# Aged versus fresh threshold variance in a nanosheet nMOS

## Model and conventions

Under positive bias stress, a device with fresh threshold $V_0$ acquires a shift $D$, so its aged threshold is $V=V_0+D$. Variances are taken over nominally identical devices. The gate area is $WL$, with $W$ the summed perimeter of the sheets and $L$ the gate length. The model's premises are:

- The fresh variance of a single device is $\operatorname{Var}V_0=A^2/(WL)$, with $A>0$.
- The number of trapped charges is Poisson distributed with mean $N$.
- Each charge raises the threshold by an exponentially distributed step of mean $\eta=h_0/(WL)$.
- The steps and the number of charges are independent of one another and of $V_0$.

The mean shift is $m=N\eta$. An exponential step has variance $\eta^2$, so the law of total variance gives

$$\operatorname{Var}D=N\eta^2+N\eta^2=2\eta m=\frac{2h_0m}{WL}.$$

We want $r=\operatorname{Var}V/\operatorname{Var}V_0$.

## Wrong attempt: do not use

1. The shift is $D=V-V_0$.
2. Since $D$ is independent of $V_0$, so is $V$. Hence $\operatorname{Cov}(V,V_0)=0$.
3. The variance of a difference of independent quantities is the sum of their variances: $\operatorname{Var}D=\operatorname{Var}V+\operatorname{Var}V_0$.
4. Therefore $\operatorname{Var}V=\operatorname{Var}D-\operatorname{Var}V_0$, and

$$r_{\text{wrong}}=\frac{2h_0m}{A^2}-1.$$

## Symptom

Set $m=0$. No device shifts, so $V=V_0$ and the ratio must be 1. The formula gives $-1$, a negative variance.

## Faulty line

Line 2 is false. The aged threshold contains the fresh one as a summand:

$$\operatorname{Cov}(V,V_0)=\operatorname{Var}V_0+\operatorname{Cov}(D,V_0)=\operatorname{Var}V_0.$$

Independence of $D$ and $V_0$ removes the second term and leaves the first.

## Mended derivation

Keep the covariance in line 3:

$$\operatorname{Var}D=\operatorname{Var}V+\operatorname{Var}V_0-2\operatorname{Cov}(V,V_0)=\operatorname{Var}V-\operatorname{Var}V_0.$$

Thus $\operatorname{Var}V=\operatorname{Var}V_0+\operatorname{Var}D$, and division by $A^2/(WL)$ gives

$$\boxed{r=1+\frac{2h_0m}{A^2}}$$

The area cancels. For fixed $A$ and $h_0$, gates of different area have the same ratio when compared at the same mean shift $m$. Equal $m$ means $N=mWL/h_0$, so the mean number of charges grows in proportion to area.

The correlation coefficient between aged and fresh thresholds is $\operatorname{Var}V_0/\sqrt{\operatorname{Var}V\,\operatorname{Var}V_0}=1/\sqrt r$, which is positive.

## Size of the error

Take a model device with three rectangular sheets, each 20 nm wide and 5 nm thick, gated on all four sides, with $L$ = 15 nm. Its gate area is 2250 nm². The assumed parameters are $A$ = 1000 mV nm and $h_0$ = 5000 mV nm². Stress has produced a mean shift $m$ = 40 mV, which corresponds to $N$ = 18.

| Quantity | Wrong | Mended |
|---|---:|---:|
| Aged/fresh variance ratio | −0.600 | 1.40 |
| Aged variance (mV²) | −267 | 622 |

The standard deviation rises from 21.1 mV fresh to 24.9 mV aged. The wrong attempt gives no real standard deviation here, because its variance is negative.

Its ratio is too low by $r-r_{\text{wrong}}=2$ at every $m$. In this device that is a variance deficit of 889 mV², twice the fresh variance.

The two ratios rise as parallel lines, and the wrong one stays negative until the mean shift reaches 100 mV. Both are plotted against $m$, with $A$ = 1000 mV nm and $h_0$ = 5000 mV nm² held fixed.

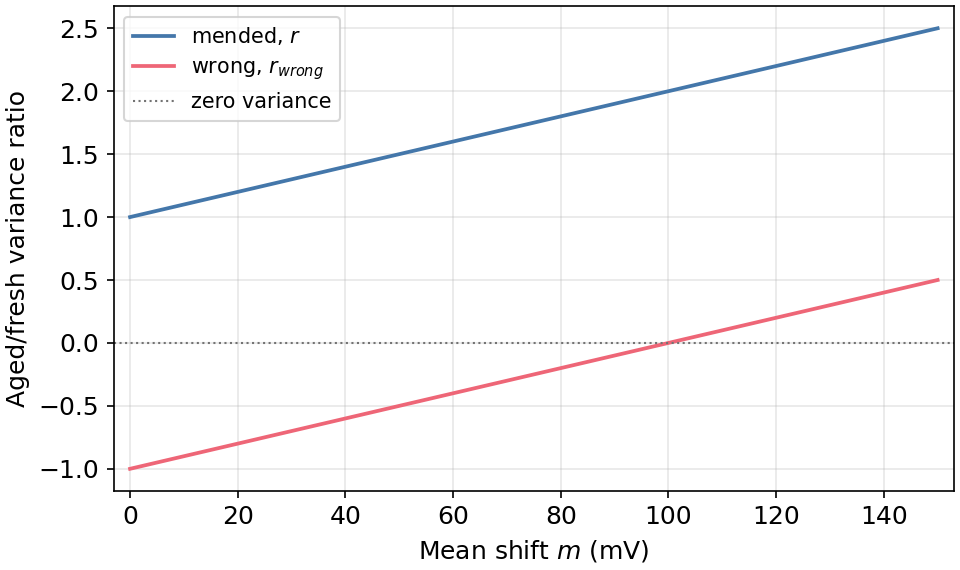

